# How does the undercut of a buried layer grow with time in a vapour etch?

A sacrificial silicon layer, 500 nm thick, lies between two layers that do not etch. One edge is exposed to XeF₂ vapour at constant pressure, and the vapour removes the silicon sideways, leaving a long, thin cavity. If the surface reaction sets the pace, I expect the undercut $L$ to grow in proportion to the time $t$. If the supply of gas along the cavity sets it, I expect $L\propto\sqrt t$.

What single law contains both cases, and at what length does one give way to the other? I would also like to see where the stoichiometry enters, and why one may use a steady concentration profile when the end of the cavity is moving.

## Answer

Under the premises listed below, the law is

$$\frac{L^2}{2D}+\frac{L}{k}=\frac{c_0\,t}{bN}.$$

Here $D$ is the diffusion coefficient of the reactant in the cavity, $k$ the rate constant of the surface reaction, $c_0$ the number density of reactant at the opening, $N$ the number density of formula units in the solid, and $b$ the number of gas molecules consumed per formula unit. The etch passes from rate-limited to diffusion-limited at $L=D/k$. The steady profile used to obtain the law overestimates the length by a fraction of at most $c_0/(2bN)$, which is proved in section 6.

### 1. Premises and conventions

**P1. Geometry.** The cavity is a straight channel of height $h$ and constant cross-sectional area $A$. The coordinate $x$ runs from the mouth at $x=0$ to the etch front at $x=L(t)$. The front is flat and perpendicular to $x$, and $L(0)=0$. The solid beyond the front is uniform and at rest.

**P2. Transport.** The reactant is described by its number density $c(x,t)$, averaged over the cross-section. Its flux $J$, in molecules per unit area and time, is counted positive towards the front and obeys Fick's law,

$$J=-D\,\frac{\partial c}{\partial x}.$$

There is no additional transport by bulk flow. The coefficient $D$ is a constant, independent of position, of cavity length and of gas composition.

**P3. Walls.** The walls of the channel neither consume nor store the reactant. The receding front is the sole reacting surface.

**P4. Reaction.** The reaction is of first order and irreversible. The front consumes $kc_L$ reactant molecules per unit area and time, where $c_L=c(L(t),t)$ is the density next to it. The constant $k$ has the dimension of a speed, and it counts gas molecules consumed, not formula units removed. The products are gases that leave without redepositing and without changing $k$ or $D$. For silicon I take the overall reaction to be

$$2\,\mathrm{XeF_2}+\mathrm{Si}\;\longrightarrow\;\mathrm{SiF_4}+2\,\mathrm{Xe},$$

so that the formula unit is one Si atom and $b=2$.

**P5. Reservoir.** The density at the mouth is held at $c(0,t)=c_0$. The temperature is uniform and constant.

I consider solutions with $c\ge0$ that are continuous up to the boundaries and smooth for $t>0$. A dot denotes a time derivative. These premises are the range of validity of everything that follows.

### 2. Three balances

**Gas in the cavity.** Take a fixed slice between $x$ and $x+\Delta x$. By P3 nothing is lost to the walls, so its content $cA\,\Delta x$ changes at the rate $A[J(x)-J(x+\Delta x)]$. Dividing by $A\,\Delta x$ and letting $\Delta x\to0$ gives $\partial c/\partial t=-\partial J/\partial x$. With Fick's law,

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},\qquad 0<x<L(t). \tag{1}$$

**Gas at the front.** Take the region between a fixed plane $x_1$ inside the cavity and the moving front. Molecules enter it through $x_1$ and are consumed at the front, so per unit area

$$\frac{d}{dt}\int_{x_1}^{L(t)}c\,dx=J(x_1)-kc_L .$$

The left side can also be evaluated by Leibniz's rule for an integral with a moving limit, followed by $\partial c/\partial t=-\partial J/\partial x$:

$$\frac{d}{dt}\int_{x_1}^{L(t)}c\,dx=c_L\dot L+J(x_1)-J(L).$$

Equating the two expressions cancels $J(x_1)$ and leaves

$$-D\,\frac{\partial c}{\partial x}\bigg|_{x=L}=kc_L+c_L\dot L . \tag{2}$$

The flux arriving at the front therefore has two parts. The part $kc_L$ reacts, and the part $c_L\dot L$ fills the newly opened volume with gas.

**Solid.** In a time $dt$ the front advances by $dL$ and removes $NA\,dL$ formula units. This takes $bNA\,dL$ gas molecules, and by P4 the number consumed is $kc_LA\,dt$. Hence

$$bN\dot L=kc_L . \tag{3}$$

This is where the stoichiometry enters: $bN$ is the number of gas molecules needed to clear a unit volume of solid. The area $A$ has cancelled from all three balances, because the reacting area equals the area through which the gas diffuses. The thickness of the layer can therefore affect $L(t)$ through the values of the coefficients, but it does not appear separately.

Equations (1) to (3), with $c(0,t)=c_0$ and $L(0)=0$, make up the full moving-boundary problem.

### 3. The problem has one parameter

Define

$$\varepsilon=\frac{c_0}{bN},\qquad L_*=\frac Dk,\qquad t_*=\frac{L_*}{\varepsilon k}=\frac{bND}{c_0k^2}. \tag{4}$$

The pure number $\varepsilon$ compares the molecules held in a volume of gas at the reservoir density with the molecules needed to etch the same volume of solid. By (3), a front exposed to the full density $c_0$ moves at the speed $\varepsilon k$, and $t_*$ is the time such a front needs to cover the length $L_*$.

Introduce the scaled variables

$$\xi=\frac{x}{L_*},\qquad \lambda=\frac{L}{L_*}=\frac{kL}{D},\qquad \tau=\frac t{t_*},\qquad u=\frac c{c_0}.$$

Then $\partial/\partial t=(\varepsilon k^2/D)\,\partial/\partial\tau$, $\partial/\partial x=(k/D)\,\partial/\partial\xi$ and $\dot L=\varepsilon k\,d\lambda/d\tau$. Write $u_L=c_L/c_0$. Substituting into (1), (2) and (3), and using (3) to remove $\dot L$ from (2), gives

$$\varepsilon\,\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad -\frac{\partial u}{\partial\xi}\bigg|_{\xi=\lambda}=u_L+\varepsilon u_L^2,\qquad \frac{d\lambda}{d\tau}=u_L , \tag{5}$$

with $u=1$ at the mouth.

The parameter $\varepsilon$ multiplies two terms. They come from $\partial c/\partial t$ in (1) and from $c_L\dot L$ in (2), and both describe gas being stored in the cavity. The **quasi-steady approximation** consists of setting $\varepsilon=0$ in (5), which removes these two terms and keeps the motion of the front. I first solve the problem in this approximation and then bound the error.

### 4. The quasi-steady solution

Return to the unscaled variables. Without its left side, (1) reads $\partial^2c/\partial x^2=0$. The profile is then a straight line from $c_0$ at the mouth to $c_L$ at the front, and the flux is the same at every $x$:

$$J=D\,\frac{c_0-c_L}{L}.$$

Without its last term, (2) reads $J=kc_L$. Write these two relations as

$$c_0-c_L=J\,\frac LD,\qquad c_L=J\,\frac1k .$$

Adding them eliminates the unknown $c_L$:

$$J=\frac{c_0}{L/D+1/k}. \tag{6}$$

Call $L/D$ the transport resistance and $1/k$ the reaction resistance. They add because the same flux passes first along the channel and then into the reaction. The density at the front and the whole profile follow by substituting (6) back:

$$c_L=\frac{c_0}{1+kL/D},\qquad c(x)=c_0\left(1-\frac{kx}{D+kL}\right). \tag{7}$$

Now insert $kc_L=J$ into the solid balance (3). The speed of the front is

$$\dot L=\frac{\varepsilon}{L/D+1/k}=\frac{\varepsilon k}{1+\lambda}. \tag{8}$$

The variables separate. With $L(0)=0$, and $x$ as the variable of integration,

$$\int_0^L\left(\frac xD+\frac1k\right)dx=\varepsilon\int_0^t dt' ,$$

and carrying out both integrals gives the linear-parabolic law:

$$\boxed{\;\frac{L^2}{2D}+\frac Lk=\frac{c_0\,t}{bN}\;} \tag{9}$$

Solved for the time, it is a sum of a reaction time and a transport time:

$$t=t_{\rm r}+t_{\rm d},\qquad t_{\rm r}=\frac{L}{\varepsilon k},\qquad t_{\rm d}=\frac{L^2}{2\varepsilon D}. \tag{10}$$

To solve it for the length, multiply (9) by $k^2/D$ to get $\lambda^2/2+\lambda=\tau$. Completing the square gives $(1+\lambda)^2=1+2\tau$. The root with $\lambda=0$ at $\tau=0$ is $\lambda=\sqrt{1+2\tau}-1$, that is,

$$L(t)=\frac Dk\left(\sqrt{1+\frac{2c_0k^2t}{bND}}-1\right). \tag{11}$$

### 5. The two limits and the crossover

**Short cavities, $L\ll D/k$.** Expanding the root for small $\tau$ gives $\lambda=\tau-\tau^2/2+O(\tau^3)$. The leading term is

$$L\simeq\frac{kc_0}{bN}\,t .$$

By (7) the front sees nearly the reservoir density, and $D$ has dropped out. This is rate-limited etching.

**Long cavities, $L\gg D/k$.** For large $\tau$ the expansion is $\lambda=\sqrt{2\tau}-1+O(\tau^{-1/2})$, or

$$L\simeq\sqrt{\frac{2Dc_0t}{bN}}-\frac Dk .$$

By (7) the density at the front is a small fraction of $c_0$, and $k$ has dropped out of the leading term. This is diffusion-limited etching. The finite reaction rate survives as a constant lag $D/k$ behind the pure square-root law.

**Which step controls the speed.** Take logarithmic derivatives of (8) at fixed $L$:

$$\frac{\partial\ln\dot L}{\partial\ln k}=\frac1{1+\lambda},\qquad \frac{\partial\ln\dot L}{\partial\ln D}=\frac{\lambda}{1+\lambda}. \tag{12}$$

These sensitivities add up to one, so they can be read as the shares of control held by reaction and by transport. They are equal at $\lambda=1$, which places the crossover at

$$L=L_*=\frac Dk .$$

At this length the two resistances are equal, the density at the front is $c_0/2$, and the front moves at half its initial speed. It is reached at $t=\tfrac32t_*$. The accumulated times in (10) become equal later, at $L=2D/k$, since $t_{\rm d}/t_{\rm r}=\lambda/2$. The factor 2 arises because the transport resistance has grown linearly from zero, so its average over the distance etched is half its final value.

**The local exponent.** The slope of $L(t)$ on logarithmic axes follows from $\tau=\lambda+\lambda^2/2$ and $d\tau/d\lambda=1+\lambda$:

$$n=\frac{d\ln L}{d\ln t}=\frac{\tau}{\lambda\,(1+\lambda)}=\frac{2+\lambda}{2(1+\lambda)}. \tag{13}$$

It falls steadily from 1 to $1/2$ and equals $3/4$ at the crossover.

**The role of the supply.** The length $L_*$ contains none of $c_0$, $b$ and $N$. At fixed $D$ and $k$, doubling $c_0$ halves the time needed to reach any given length and leaves the crossover length where it was.

**Reading the law from lengths and times.** Dividing (10) by $L$ gives

$$\frac tL=\frac1{\varepsilon k}+\frac{L}{2\varepsilon D}.$$

Thus $t/L$ is a linear function of $L$. The ratio of its intercept to its slope is $2D/k$, so the crossover length can be found from pairs of $L$ and $t$ without knowing $c_0$ or $N$.

### 6. Why the steady profile may be used

Go back to the full problem (1) to (3), with both storage terms kept. Consider the first moment of the density,

$$M(t)=\int_0^{L(t)}x\,c(x,t)\,dx .$$

The weight $x$ vanishes at the mouth, so the unknown flux there will drop out. Leibniz's rule and (1) give

$$\dot M=Lc_L\dot L+D\int_0^Lx\,\frac{\partial^2c}{\partial x^2}\,dx .$$

Integrating by parts,

$$\dot M=Lc_L\dot L+DL\,\frac{\partial c}{\partial x}\bigg|_{x=L}-D\,(c_L-c_0).$$

By (2), the first two terms together equal $-Lkc_L$. By (3), $kc_L=bN\dot L$ and $c_L=bN\dot L/k$. Therefore

$$\dot M=-bN\,L\dot L-\frac{bND}{k}\,\dot L+Dc_0 .$$

Each term is now a time derivative. Integrate from $t=0$, where $L=0$ and $M=0$, and divide by $bND$:

$$\frac{L^2}{2D}+\frac Lk+\frac{M}{bND}=\frac{c_0t}{bN}. \tag{14}$$

No term has been dropped in reaching (14). It differs from (9) by the term in $M$, so the task is to bound $M$.

**The density cannot exceed $c_0$.** By the maximum principle for the diffusion equation, the largest value of $c$ up to any given time is taken at the mouth, at the front or in the initial state. The initial cavity is the single point $x=0$, where $c=c_0$. A maximum above $c_0$ would therefore have to lie at the front. There it would require $\partial c/\partial x\ge0$, since otherwise $c$ would be larger just inside the cavity. But $c_L>0$ implies $\dot L>0$ by (3), and then (2) gives $\partial c/\partial x<0$. This contradiction shows that $0\le c\le c_0$, and consequently

$$0\le M\le\tfrac12c_0L^2 .$$

**Bound on the time.** Inserting these limits in (14) gives

$$\frac{L^2}{2D}+\frac Lk\;\le\;\varepsilon t\;\le\;(1+\varepsilon)\,\frac{L^2}{2D}+\frac Lk . \tag{15}$$

The time that the full problem needs to reach a length $L$ thus lies between $t_{\rm r}+t_{\rm d}$ and $t_{\rm r}+(1+\varepsilon)\,t_{\rm d}$.

**Bound on the length.** Let $F(L)=L^2/(2D)+L/k$, an increasing function for $L\ge0$. Let $L_{\rm q}$ be the quasi-steady length (11), so that $F(L_{\rm q})=\varepsilon t$. The left inequality of (15) says $F(L)\le F(L_{\rm q})$, hence $L\le L_{\rm q}$. For the other side, note that

$$F\big(\sqrt{1+\varepsilon}\,L\big)=(1+\varepsilon)\frac{L^2}{2D}+\sqrt{1+\varepsilon}\,\frac Lk\;\ge\;\varepsilon t=F(L_{\rm q}),$$

where the right inequality of (15) was used. Hence $\sqrt{1+\varepsilon}\,L\ge L_{\rm q}$. The convex function $(1+\varepsilon)^{-1/2}$ lies above its tangent $1-\varepsilon/2$, so the two results combine to

$$\left(1-\frac\varepsilon2\right)L_{\rm q}\;\le\;\frac{L_{\rm q}}{\sqrt{1+\varepsilon}}\;\le\;L\;\le\;L_{\rm q}. \tag{16}$$

This answers the question about the moving boundary. The steady profile overestimates the length by at most the fraction $\varepsilon/2$ of $L_{\rm q}$, at any time and for any value of $kL/D$. A sufficient condition for using (9) is therefore $c_0\ll bN$.

**A supply that varies in time.** The steps leading to the expression for $\dot M$ did not use the constancy of $c_0$. If P5 is relaxed to a continuous $c_0(t)$, equation (14) holds with $c_0t$ replaced by the exposure $\int_0^tc_0(t')\,dt'$. The bound (16) carries over, with $L_{\rm q}$ calculated from that exposure and $\varepsilon$ formed from the largest value of $c_0(t)$. Within that bound, a pulsed supply and a steady supply of equal exposure give the same undercut.

### 7. Numerical illustration: XeF₂ and a 500 nm silicon layer

Take a layer of thickness $h$ = 500 nm and XeF₂ vapour at a pressure $p$ = 300 Pa and a temperature $T$ = 300 K. The molecular mass is $m$ = 169.3 amu, and $b=2$ from P4. Treating the vapour as an ideal gas with a Maxwell distribution gives the reservoir density and the mean molecular speed,

$$c_0=\frac{p}{k_BT},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $k_B$ is Boltzmann's constant. Their values are $c_0$ = 7.24 × 10¹⁶ cm⁻³ and $\bar v$ = 194 m/s.

The remaining quantities are assumed parameters of a model, and the results below belong to that model.

- The solid has an assumed density $N$ = 5 × 10²² cm⁻³.
- Molecules are taken to strike the front with the Maxwellian flux $c_L\bar v/4$, and a fraction $\gamma$ of them is consumed. Comparison with P4 gives $k=\gamma\bar v/4$. I assume $\gamma$ = 0.01.
- Molecules are taken to travel from wall to wall, with $h$ as the length scale of a flight and $\bar v$ as its speed. I write $D=\beta h\bar v$ with an assumed factor $\beta$ = 0.4.

These give $k$ = 0.484 m/s and $D$ = 0.387 cm²/s. The mean speed cancels in the crossover length,

$$L_*=\frac Dk=\frac{4\beta}{\gamma}\,h ,$$

so in this model the crossover length is proportional to the thickness of the layer. Here $L_*$ = 80 µm, or 160 times the thickness.

From (4), $\varepsilon$ = 7.24 × 10⁻⁷ and $t_*$ = 228 s. The front starts at the speed $\varepsilon k$ = 351 nm/s. Equations (7), (8), (13) and (10) then give the following values.

| $L$ (µm) | $\lambda=kL/D$ | $c_L/c_0$ | $\dot L$ (nm/s) | exponent $n$ | $t$ (s) |
|---|---|---|---|---|---|
| 10 | 0.125 | 0.889 | 312 | 0.944 | 30 |
| 40 | 0.500 | 0.667 | 234 | 0.833 | 143 |
| 80 | 1 | 0.500 | 175 | 0.750 | 342 |
| 160 | 2 | 0.333 | 117 | 0.667 | 912 |
| 400 | 5 | 0.167 | 58.5 | 0.583 | 3992 |

The third row is the crossover, where the front moves at half its initial speed. In the fourth row the reaction time and the transport time are equal.

The time $t$ is varied in the plot below, which shows the undercut (11) on logarithmic axes together with its linear and square-root limits, at fixed $k$ = 0.484 m/s, $D$ = 0.387 cm²/s and $\varepsilon$ = 7.24 × 10⁻⁷. The undercut follows the rate-limited line at first and approaches the diffusion-limited line at long times, always staying below both. The bend is gradual, and at the crossover, where $L_*$ = 80 µm is reached after 342 s, neither limit describes the etch well.

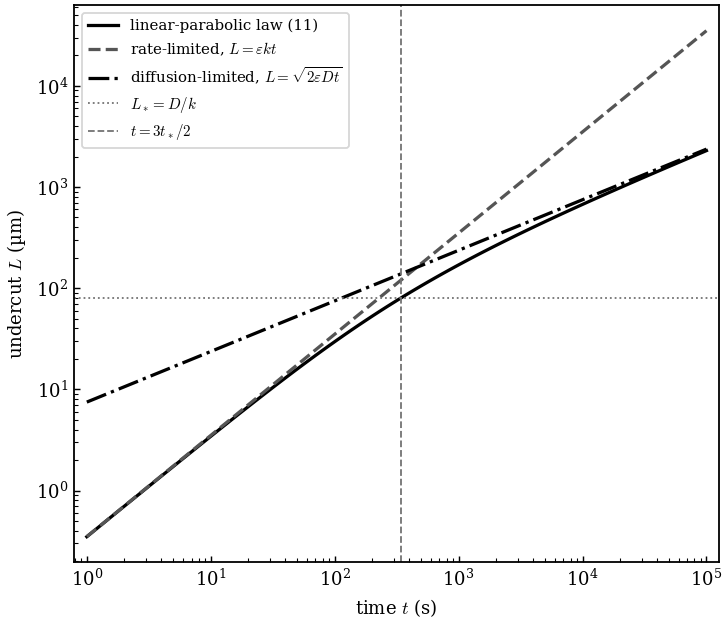

For the undercut of 400 µm in the last row, the reaction time is $t_{\rm r}$ = 1140 s and the transport time is $t_{\rm d}$ = 2851 s. The etch takes 3.50 times as long as an extrapolation of the initial speed would predict. Doubling $k$ would shorten it to 3421 s, whereas doubling $D$ would shorten it further, to 2566 s.

By (16), at the moment when the linear-parabolic law gives this undercut of 400 µm, the front of the full moving-boundary problem lies at most 0.145 nm behind it.